**How far into the long waves must the extinction sum rule be measured?**

Dear colleague,

You want to compare an aluminium needle with an aluminium sphere of equal volume through the integral of their extinction cross-sections over wavelength. Causality fixes that integral by static polarizabilities, on the assumption that it runs to infinite wavelength. Your spectrum stops at some longest wavelength $\Lambda$. Below I find the first correction this causes, and it turns out to be smaller for the needle than for the sphere.

**Where the assumption enters**

Fields vary as $e^{-i\omega t}$, and $k=\omega/c=2\pi/\lambda$. The body sits in vacuum. In the forward direction, and in the incident polarization, the scattered far field is $E_0 f(k)\,e^{ikr}/r$. The optical theorem then reads

$$C_{\rm ext}=\frac{4\pi}{k}\,{\rm Im}\,f .$$

I define static polarizabilities by $p=\varepsilon_0\gamma_e E$ and $m=\gamma_m H$, so both are volumes. The two dipoles radiate forward with $f\to k^2(\gamma_e+\gamma_m)/(4\pi)$ as $k\to0$.

Put $\rho=f/k^2$. For a linear, passive, causal body the forward signal cannot precede the incident front, so $\rho$ is analytic in the upper half of the $k$ plane. I also take $\rho$ to be continuous on the real axis and to vanish for large $|k|$. Integrate $\rho(k)/k$ along the real axis, step over the origin on a small semicircle, and close the path with a large arc. The large arc contributes nothing and the small semicircle gives $-i\pi\rho(0)$. Since ${\rm Im}\,\rho$ is odd in $k$, the imaginary part of the result is

$$2\int_0^\infty \frac{{\rm Im}\,\rho}{k}\,dk=\pi\rho(0).$$

With ${\rm Im}\,\rho/k=C_{\rm ext}/(4\pi k^2)$ and $|d\lambda|=2\pi\,dk/k^2$ this becomes

$$\int_0^\infty C_{\rm ext}\,d\lambda=\pi^2(\gamma_e+\gamma_m).$$

The assumption enters at the small semicircle. Its radius goes to zero, so the real-axis integral must include every wavelength up to infinity. If the data cover all wavelengths below $\Lambda$ and none above, the right-hand side stays static, but the left-hand side lacks a tail:

$$\int_0^\Lambda C_{\rm ext}\,d\lambda=\pi^2(\gamma_e+\gamma_m)-\int_\Lambda^\infty C_{\rm ext}\,d\lambda .$$

**The static side for your two bodies**

I replace aluminium by a model metal that is nonmagnetic and obeys a local Ohm's law with a real conductivity $\sigma$, constant for $\lambda>\Lambda$. A static magnetic field enters such a metal unchanged, so $\gamma_m=0$. A static electric field is screened.

Take the needle as a prolate spheroid with short semi-axes $b$, long semi-axis $d$ and volume $V$. The electric field lies along the long axis $z$, the beam runs along $y$, and the magnetic field points along $x$. Then

$$\gamma_e=\frac{V}{L},\qquad L=\frac{1-e^2}{e^2}\left(\frac{{\rm artanh}\,e}{e}-1\right),\qquad e^2=1-\frac{b^2}{d^2}.$$

The sphere has $L=1/3$ and $\gamma_e=V/L=4\pi a^3$. Its full sum is therefore $4\pi^3a^3$. This is the limit $\varepsilon(0)\to\infty$ of the dielectric-sphere result $4\pi^3a^3(\varepsilon(0)-1)/(\varepsilon(0)+2)$.

**The first term of the tail**

At long wavelengths the leading extinction is Joule heating. To first order in $\omega$, the electric field inside the metal has two parts.

*Charging current.* The static surface charge that screens the interior is $\varepsilon_0E_0n_z/L$, where $n_z$ is the $z$ component of the outward normal. This charge must be supplied and removed in each cycle. Charge conservation at the surface, $-i\omega\,\varepsilon_0E_0n_z/L=\sigma\,\mathbf E\cdot\mathbf n$, is met by the uniform field

$$\mathbf E_{\rm ch}=-\frac{i\omega\varepsilon_0E_0}{\sigma L}\,\hat{\mathbf z}.$$

*Eddy current.* Faraday's law requires $\nabla\times\mathbf E=i\omega B_0\hat{\mathbf x}$, with $B_0=E_0/c$. The field

$$\mathbf E_{\rm ed}=\frac{i\omega B_0}{b^2+d^2}\left(0,\,-b^2z,\,d^2y\right)$$

has this curl and no divergence. The surface normal is proportional to $(x/b^2,\,y/b^2,\,z/d^2)$, so the field is also tangential to the surface. It therefore satisfies every condition on the eddy part.

The eddy field averages to zero over the body, so the cross term in the heating vanishes. With the volume averages $\langle y^2\rangle=b^2/5$ and $\langle z^2\rangle=d^2/5$,

$$\int|\mathbf E_{\rm ed}|^2\,dV=\omega^2B_0^2\,V\,\frac{b^2d^2}{5(b^2+d^2)} .$$

Divide the mean heating power $\tfrac12\sigma\int|\mathbf E|^2dV$ by the incident intensity $\tfrac12\varepsilon_0cE_0^2$, and write $Z_0=\mu_0c$. The result is

$$C_{\rm ext}=V\ell\,k^2+\dots,\qquad \ell=\frac{Z_0\sigma\,b^2d^2}{5(b^2+d^2)}+\frac{1}{Z_0\sigma L^2}.$$

The first term of the loss length $\ell$ comes from eddy currents and the second from charging. Dipole scattering enters at order $k^4$.

Integrating $V\ell(2\pi/\lambda)^2$ from $\Lambda$ to infinity gives $4\pi^2V\ell/\Lambda$. The sum rule with its first correction is therefore

$$\int_0^\Lambda C_{\rm ext}\,d\lambda=\frac{\pi^2V}{L}\left(1-\frac{4\ell L}{\Lambda}+\dots\right).$$

The body's shape acts twice, through the loss length $\ell$ and through the static factor $L$.

**How large it is**

Take a sphere of radius 100 nm and a needle of the same volume with $d/b=$ 10. The needle's semi-axes are then $b=$ 46.4 nm and $d=$ 464 nm. Let the spectrum end at $\Lambda=$ 1 mm, and let the model metal have an assumed conductivity of 3.5 × 10⁷ S/m. The values below are the model's.

| Quantity | Sphere | Needle, field along axis |
|---|---:|---:|
| $L$ | 0.333 | 0.0203 |
| Full sum $\pi^2V/L$ (nm³) | 1.24 × 10⁸ | 2.04 × 10⁹ |
| Eddy part of $\ell$ (nm) | 1.32 × 10⁴ | 5630 |
| Charging part of $\ell$ (nm) | 0.683 | 184 |
| Missing tail $4\pi^2V\ell/\Lambda$ (nm³) | 2.18 × 10⁶ | 9.61 × 10⁵ |
| Missing fraction $4\ell L/\Lambda$ (%) | 1.76 | 0.0471 |

The sphere's missing fraction is 37.3 times the needle's. This ratio is the product of two factors:

- The needle's static sum is larger by 16.4, because its screening charges sit far apart and make a larger dipole.
- The needle's loss length is smaller by 2.27, because its eddy currents must turn within a narrow cross-section.

The charging current works against the second factor, since its part of $\ell$ grows as $1/L^2$. It supplies 3.17 % of the needle's loss length, so eddy currents still dominate there.

Your measured needle-to-sphere ratio shifts as well. The full sums have the ratio 16.43. The sums cut at $\Lambda$, with the first correction, have the ratio 16.72. The cut makes the needle look slightly stronger relative to the sphere than its static polarizability says.

Electric-dipole scattering, $k^4\gamma_e^2/(6\pi)$, can be checked in the same way. Its tail removes the fraction $8\pi\gamma_e/(9\Lambda^3)$ of the static sum. For the needle this is 5.77 × 10⁻¹⁰, which is smaller than the fraction lost to heating.

**A test of the first term on the sphere**

For the sphere, the eddy part can be found without expanding in the skin depth $\delta=\sqrt{2/(\mu_0\sigma\omega)}$. I keep quasi-static fields outside and drop the displacement current inside. Write the vector potential as $A_\varphi=F(r)\sin\theta$. Then

$$F_{\rm out}=\frac{B_0r}{2}+\frac{\mu_0m}{4\pi r^2},\qquad F_{\rm in}\propto j_1(xr/a),\qquad x=(1+i)\frac a\delta .$$

Both $F$ and $F'$ are continuous at $r=a$. Using $(x^2j_1)'=x^2j_0$, one finds

$$\gamma_m=2\pi a^3g,\qquad g=\frac{3}{x}\,\frac{j_1(x)}{j_0(x)}-1 .$$

With $u=a/\delta$, the imaginary part is

$${\rm Im}\,g=\frac{3}{2u^2}\left[u\,\frac{\sinh2u+\sin2u}{\cosh2u-\cos2u}-1\right].$$

The magnetic extinction is $k\,{\rm Im}\,\gamma_m$, and $dk/k=2\,du/u$. Relative to the full sum $4\pi^3a^3$, the missing eddy fraction is therefore

$$\frac2\pi\int_0^{U}{\rm Im}\,g\,\frac{du}{u},\qquad U=\frac{a}{\delta(\Lambda)} .$$

For small $u$, ${\rm Im}\,g\to2u^2/15$. The fraction becomes $2U^2/(15\pi)$, which is the eddy part of $4\ell L/\Lambda$.

At your cut $\delta=$ 155 nm and $U=$ 0.644. The integral gives 1.754 %, against 1.758 % from the first term. They differ by 0.22 %, so the first term suffices for this sphere at that accuracy.

The same integral shows what happens if you stop at much shorter wavelengths. As $u\to\infty$, $g\to-1$: the field is expelled. As $u\to0$, $g\to0$. The contour argument used for $\rho$, applied to $g+1$, gives

$$\int_0^\infty{\rm Im}\,g\,\frac{dk}{k}=\frac\pi2 .$$

The complete eddy-current band of the quasi-static sphere thus carries half of the full sum. If $\Lambda$ lies below that band, the $1/\Lambda$ formula no longer applies, and the missing eddy fraction approaches one half. For the sphere, then, compare $\Lambda$ with the wavelength at which the skin depth equals the radius: in this model that is 0.414 mm.

The first term and the full integral run together at long $\Lambda$ and separate visibly only below the wavelength at which $\delta=a$. Plotted is the missing eddy fraction of the quasi-static sphere against $\Lambda$, with the radius fixed at 100 nm and the conductivity at 3.5 × 10⁷ S/m. Towards short $\Lambda$ the first term keeps growing as $1/\Lambda$ and crosses one half, while the full integral bends over and approaches one half from below.

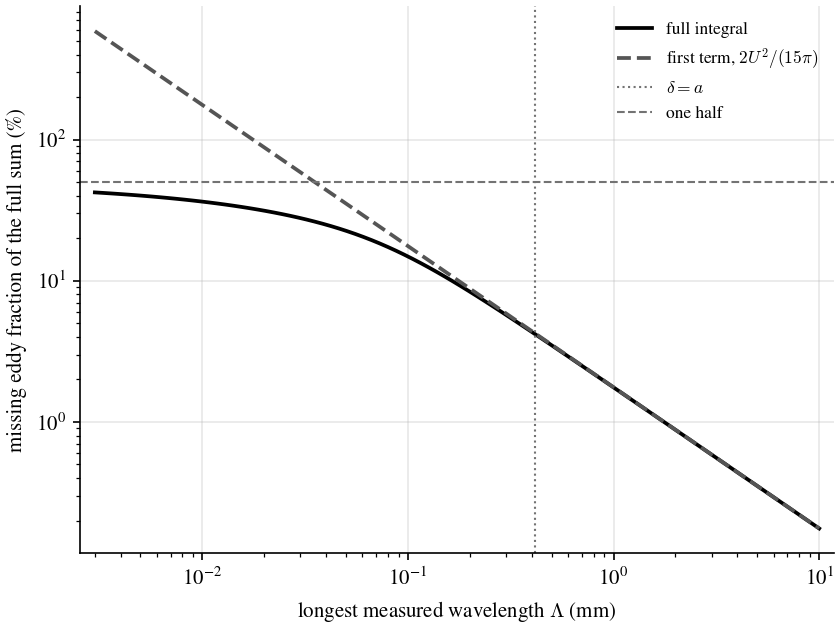

